# Both tunnel rates of a dot from the current at opposite bias

## Statement

A quantum dot exchanges single electrons with a left and a right reservoir. It is either empty or holds one electron in a level of $d$ degenerate states. Each state tunnels to the left reservoir at rate $\Gamma_L$ and to the right one at rate $\Gamma_R$. At large bias the magnitudes of the current are

$$I_+=\frac{e\,d\,\Gamma_L\Gamma_R}{d\,\Gamma_L+\Gamma_R}\quad\text{(filled from the left)},\qquad I_-=\frac{e\,d\,\Gamma_L\Gamma_R}{\Gamma_L+d\,\Gamma_R}\quad\text{(filled from the right)}.$$

If $d$ is known and $d>1$, the two currents fix both rates:

$$\frac1{\Gamma_L}=\frac{e\,d}{d^2-1}\left(\frac{d}{I_-}-\frac1{I_+}\right),\qquad \frac1{\Gamma_R}=\frac{e\,d}{d^2-1}\left(\frac{d}{I_+}-\frac1{I_-}\right).$$

For $d=1$ the currents coincide and determine the sum $1/\Gamma_L+1/\Gamma_R$, but not its two parts.

## Premises and conventions

- $e>0$ is the elementary charge. The bias $V$ is defined by $\mu_L-\mu_R=eV$, with $\mu_{L,R}$ the electrochemical potentials. The current $I$ is $e$ times the net electron flow from left to right, so $I_+$ belongs to $V>0$ and $I_-$ is the magnitude at $V<0$.
- The reservoirs are unpolarised and in equilibrium at temperature $T$. Tunnelling conserves the label of the degenerate state, and the rates depend neither on energy nor on the sign of the bias.
- No second electron and no excited level enters the bias window.
- Transport is sequential through a sharp level: $\hbar(d\,\Gamma_L+\Gamma_R)$ and $\hbar(\Gamma_L+d\,\Gamma_R)$ are much smaller than $k_BT$.
- Where a result is said to hold at the midpoint, the level energy $\varepsilon$ equals $(\mu_L+\mu_R)/2$ at both signs of the bias.

For the spin-degenerate MOS dot treated below, $d=2$: one orbital and one valley state lie in the window, and there is no Zeeman splitting.

## Dimensional analysis

The rate equations contain energies through Fermi functions alone. With $a=\Gamma_L/\Gamma_R$, the current therefore has the form

$$I=e\,\Gamma_R\;F\!\left(a,\;d,\;\frac{eV}{k_BT},\;\frac{\varepsilon-(\mu_L+\mu_R)/2}{k_BT}\right).$$

Multiplying both rates by one factor multiplies every current by that factor. The ratio of two currents therefore carries no information on the overall rate scale. At large bias the last two arguments drop out:

$$\frac{I_+}{e\Gamma_R}=\frac{da}{da+1},\qquad \frac{I_-}{e\Gamma_R}=\frac{da}{a+d},\qquad r\equiv\frac{I_+}{I_-}=\frac{a+d}{da+1},\qquad a=\frac{d-r}{dr-1}.$$

For positive rates and $d>1$, $r$ lies between $1/d$ and $d$. A measured ratio outside this interval contradicts the premises. Exchanging the two barriers replaces $a$ by $1/a$ and $r$ by $1/r$.

## Regimes of the rate ratio

Here $\Gamma_R$ and $d$ are held fixed while $a$ varies.

| Quantity | Small $a$ | Large $a$ | Crossover |
|---|---|---|---|
| $I_+/(e\Gamma_R)$ | $da\,(1-da)$ | $1-1/(da)$ | $a=1/d$ |
| $I_-/(e\Gamma_R)$ | $a\,(1-a/d)$ | $d\,(1-d/a)$ | $a=d$ |
| $r$ | $d-(d^2-1)a$ | $1/d+(d^2-1)/(d^2a)$ | $r=1$ at $a=1$ |

For the currents, the crossover is the point where the leading small-$a$ and large-$a$ forms meet. Each current there is half its large-$a$ limit. Between the crossovers, $1/d<a<d$, emptying is the slower step at both polarities.

The degeneracy multiplies the filling rate and leaves the emptying rate unchanged. Large $a$ therefore gives $I_+\to e\Gamma_R$, limited by emptying to the right, and $I_-\to e\,d\,\Gamma_R$, limited by filling from the right.

The passage of both currents from small to large $a$ is plotted for $d=$ 2 at fixed $\Gamma_R$, with the two crossovers marked. Each current reaches half its large-$a$ limit at its own crossover. The curves intersect at $a=1$, with $I_+$ the larger current below this point and $I_-$ the larger above it.

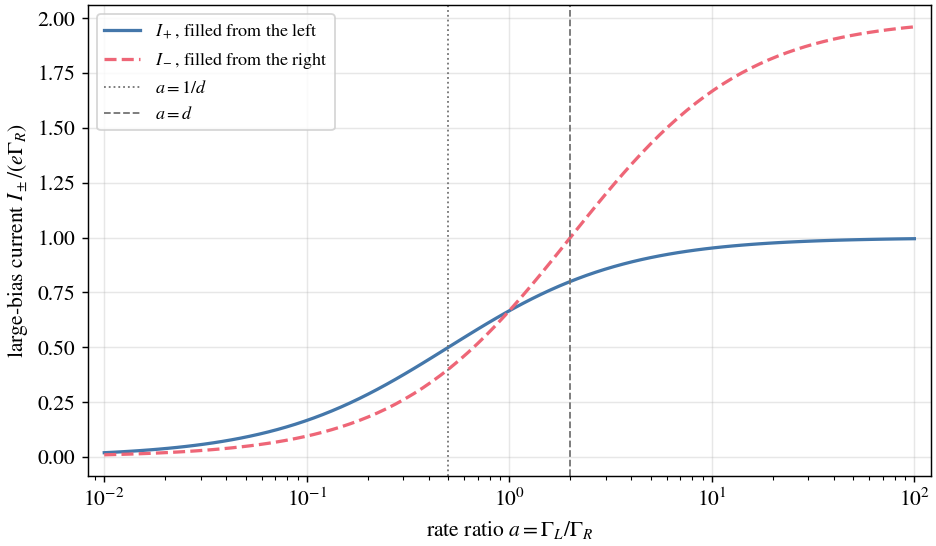

## Regimes of the degeneracy

Treat $d$ as a continuous parameter at fixed rates. For large $d$,

$$I_+\simeq e\Gamma_R\left(1-\frac1{da}\right),\qquad I_-\simeq e\Gamma_L\left(1-\frac ad\right),\qquad r\simeq\frac1a\left(1+\frac{a-1/a}{d}\right).$$

Filling is then fast, and each current measures one emptying rate. The crossovers lie at $d=1/a$ for $I_+$ and at $d=a$ for $I_-$. Near the other end,

$$r\simeq1-(d-1)\frac{a-1}{a+1}\qquad(d\to1),$$

so the contrast between the polarities vanishes linearly in $d-1$.

## Regimes of bias and temperature

At the midpoint the current at any bias is

$$I(V)=I_s\,\frac{t}{1+\kappa t},\qquad t=\tanh\frac{eV}{4k_BT},\qquad I_s=\frac{2e\,d\,\Gamma_L\Gamma_R}{(d+1)(\Gamma_L+\Gamma_R)},\qquad \kappa=\frac{(d-1)(a-1)}{(d+1)(a+1)}.$$

**Small bias.** With $e|V|\ll4k_BT$,

$$I(V)\simeq I_s\frac{eV}{4k_BT}\left(1-\kappa\frac{eV}{4k_BT}\right).$$

The linear term is symmetric in the two rates. The asymmetry enters at second order in $V$.

**Large bias.** With $w=e^{-e|V|/2k_BT}\ll1$,

$$I(V)\simeq I_+\left(1-\frac{2w}{1+\kappa}\right)\;(V>0),\qquad |I(V)|\simeq I_-\left(1-\frac{2w}{1-\kappa}\right)\;(V<0).$$

**Crossover.** The linear law meets the two plateaus at

$$e|V_\pm|=\frac{4k_BT}{1\pm\kappa},$$

so both crossover biases scale linearly with temperature.

**Inversion at finite bias.** Suppose currents taken at $\pm V$ are inserted into the large-bias inversion. The rates $\Gamma'_{L,R}$ so obtained satisfy

$$\frac1{\Gamma'_{L}}=\frac1{\Gamma_{L}}+\frac{1/\Gamma_L+1/\Gamma_R}{e^{e|V|/2k_BT}-1},$$

and the same relation holds with $\Gamma'_R$ and $\Gamma_R$ in place of $\Gamma'_L$ and the first $\Gamma_L$ on the right. Both inverse rates are shifted by the same amount. The relative excess in $1/\Gamma_L$ is $(1+a)/(e^{e|V|/2k_BT}-1)$, and it stays below $\delta$ if

$$e|V|>2k_BT\,\ln\!\left(1+\frac{1+a}{\delta}\right).$$

The difference $1/\Gamma_R-1/\Gamma_L$ is unshifted at every nonzero bias.

**Level position.** Away from the midpoint, for filling from the left, let $u=e^{-(\mu_L-\varepsilon)/k_BT}$ and $v=e^{-(\varepsilon-\mu_R)/k_BT}$. To first order in both,

$$I\simeq I_+\left[1-\frac{(\Gamma_L+\Gamma_R)(u+d\,v)}{d\,\Gamma_L+\Gamma_R}\right].$$

At fixed bias this correction is smallest when the level lies $\tfrac12k_BT\ln d$ above the midpoint. The linear conductance peaks at the same shift.

## Propagation of current errors

Let $\epsilon_\pm$ be small relative changes of $I_\pm$. The inferred rates change by

$$\frac{\delta\Gamma_L}{\Gamma_L}=\frac{d(d+a)\,\epsilon_--(da+1)\,\epsilon_+}{d^2-1},\qquad \frac{\delta\Gamma_R}{\Gamma_R}=\frac{d(d+1/a)\,\epsilon_+-(1+d/a)\,\epsilon_-}{d^2-1}.$$

A common gain error $\epsilon_+=\epsilon_-$ passes to both rates with factor one. The ratio $a$ changes by $M(\epsilon_--\epsilon_+)$ in relative terms, with

$$M=\frac{d\,(a+1/a)+d^2+1}{d^2-1}.$$

- At $a=1$, $M$ has its minimum $(d+1)/(d-1)$. For $a=e^s$ with small $s$, the leading correction is $+d\,s^2/(d^2-1)$.
- For large $a$, $M\simeq[da+(d^2+1)]/(d^2-1)$. The linear term equals the constant one at $a=d+1/d$.
- For $d\to1$, $M\simeq(a+1)^2/[2a(d-1)]$, which diverges. For $d\to\infty$, $M\to1$.

## Numbers for the MOS dot

The model dot has $d=2$ and $\Gamma_L/\Gamma_R=$ 10. The slower rate is assumed to be $\Gamma_R=$ 10⁷ s⁻¹, the temperature is 0.1 K and the bias magnitude is 0.1 mV. The ratio $\hbar(d\Gamma_L+\Gamma_R)/k_BT$ is 0.016, and exchanging the rates in it gives a smaller value.

The rate ratio exceeds both current crossovers, $a=1/2$ and $a=2$. The large-$a$ forms compare with the full large-bias expressions as follows.

| Quantity | Leading term | With first correction | Full expression |
|---|---|---|---|
| $I_+/(e\Gamma_R)$ | 1 | 0.950 | 0.952 |
| $I_-/(e\Gamma_R)$ | 2 | 1.60 | 1.67 |
| $r$ | 1/2 | 0.575 | 0.571 |

The current and bias scales follow, with the level at the midpoint.

| Quantity | Filled from the left | Filled from the right |
|---|---|---|
| Large-bias current (pA) | 1.53 | 2.67 |
| Current magnitude at the stated bias (pA) | 1.52 | 2.65 |
| Crossover bias magnitude (mV) | 0.0271 | 0.0474 |
| Leading thermal reduction, relative | 0.00475 | 0.00831 |

The asymmetry parameter is $\kappa=$ 0.273. Inserting the finite-bias currents into the large-bias inversion gives $\Gamma'_L=$ 9.68 × 10⁷ s⁻¹ and $\Gamma'_R=$ 9.97 × 10⁶ s⁻¹. The relative excess in $1/\Gamma_L$ is 0.0333, against 0.00333 in $1/\Gamma_R$. Keeping the former below 0.01 requires a bias magnitude above 0.121 mV.

The coefficients of $\epsilon_-$ and $\epsilon_+$ have magnitudes 8 and 7 for the faster rate, and 0.400 and 1.40 for the slower one. Within each pair the signs are opposite. The ratio has $M=$ 8.40, compared with its minimum of 3 at equal barriers. An error in either current alone thus affects the faster rate more strongly than the slower one.

## Proofs

**Current at arbitrary occupation.** Let $f_L$ and $f_R$ be the reservoir Fermi functions at $\varepsilon$, and $p_0$, $p_1=1-p_0$ the probabilities of the empty and the occupied dot. An electron can enter any of $d$ states but leaves from the one it occupies. The total filling and emptying rates are

$$W_{\rm in}=d(\Gamma_Lf_L+\Gamma_Rf_R),\qquad W_{\rm out}=\Gamma_L(1-f_L)+\Gamma_R(1-f_R).$$

Stationarity, $W_{\rm in}p_0=W_{\rm out}p_1$, gives $p_0=W_{\rm out}/(W_{\rm in}+W_{\rm out})$. The current through the left barrier is $I=e[d\Gamma_Lf_Lp_0-\Gamma_L(1-f_L)p_1]$. On insertion of the probabilities, the terms in $\Gamma_L^2$ cancel and

$$I=\frac{e\,d\,\Gamma_L\Gamma_R(f_L-f_R)}{\Gamma_L[1+(d-1)f_L]+\Gamma_R[1+(d-1)f_R]}.$$

Setting $(f_L,f_R)=(1,0)$ gives $I_+$. Setting $(0,1)$ gives $-I_-$.

**Inversion.** Taking reciprocals,

$$\frac e{I_+}=\frac1{\Gamma_R}+\frac1{d\,\Gamma_L},\qquad \frac e{I_-}=\frac1{\Gamma_L}+\frac1{d\,\Gamma_R}.$$

These equations are linear in the inverse rates. Multiplying the second by $d$ and subtracting the first leaves $(d-1/d)/\Gamma_L$, which gives the stated $\Gamma_L$. Exchanging the roles gives $\Gamma_R$. At $d=1$ the two equations are identical.

**Rate-ratio limits.** Each current has the form of a plateau divided by $1+q$, with $q=1/(da)$ for $I_+$ and $q=d/a$ for $I_-$. Since $1/(1+q)=1-q+q^2/(1+q)$, the first correction is $-q$. The small-$a$ forms follow by expanding $da/(1+da)$ and $a/(1+a/d)$. The expansions of $r$ and those in $d$ follow from the same fractions.

**Finite bias.** At the midpoint, $f_L=(1+t)/2$ and $f_R=(1-t)/2$. The denominator of the current becomes

$$\tfrac12\left[(d+1)(\Gamma_L+\Gamma_R)+(d-1)(\Gamma_L-\Gamma_R)t\right],$$

which yields $I_s\,t/(1+\kappa t)$. Expanding in $t\simeq eV/4k_BT$ gives the small-bias law. For $V>0$, $t=(1-w)/(1+w)\simeq1-2w$, and the logarithmic derivative of $t/(1+\kappa t)$ at $t=1$ is $1/(1+\kappa)$. This gives the large-bias law. Reversing the bias changes the sign of $\kappa$ in the magnitude.

For $V>0$, reciprocals of the two magnitudes give

$$\frac e{I(V)}+\frac e{|I(-V)|}=\frac{d+1}{d\,t}\left(\frac1{\Gamma_L}+\frac1{\Gamma_R}\right),\qquad \frac e{I(V)}-\frac e{|I(-V)|}=\frac{d-1}{d}\left(\frac1{\Gamma_R}-\frac1{\Gamma_L}\right).$$

The large-bias inversion sets $t=1$. It therefore multiplies the sum of inverse rates by $1/t$ and keeps their difference. Each inverse rate shifts by half the excess of the sum, and $(1/t-1)/2=w/(1-w)=1/(e^{eV/2k_BT}-1)$.

**Level position.** Put $f_L\simeq1-u$ and $f_R\simeq v$ in the general current. The numerator changes by the factor $1-u-v$, and the denominator by $1+(d-1)(\Gamma_Rv-\Gamma_Lu)/(d\Gamma_L+\Gamma_R)$. To first order, their quotient is the stated form. The product $uv=e^{-eV/k_BT}$ is fixed by the bias, so $u+dv$ is smallest at $u=dv$. This places the level $\tfrac12k_BT\ln d$ above the midpoint.

In linear response, $f_L-f_R\simeq f(1-f)\,eV/k_BT$, where $f$ is the common Fermi function at chemical potential $\mu$. The conductance is proportional to $f(1-f)/[1+(d-1)f]$. Its derivative vanishes when $(1-f)^2=d f^2$, hence at $f=1/(1+\sqrt d)$. Since $(1-f)/f=e^{(\varepsilon-\mu)/k_BT}$, the shift is again $\tfrac12k_BT\ln d$.

**Errors.** Differentiating the inversion formulas and inserting $I_\pm$ gives the coefficients of $\epsilon_\pm$. Subtracting the two relative changes gives $M$. The minimum follows from $a+1/a\ge2$, with equality at $a=1$, and $a+1/a\simeq2+s^2$ gives the correction near it.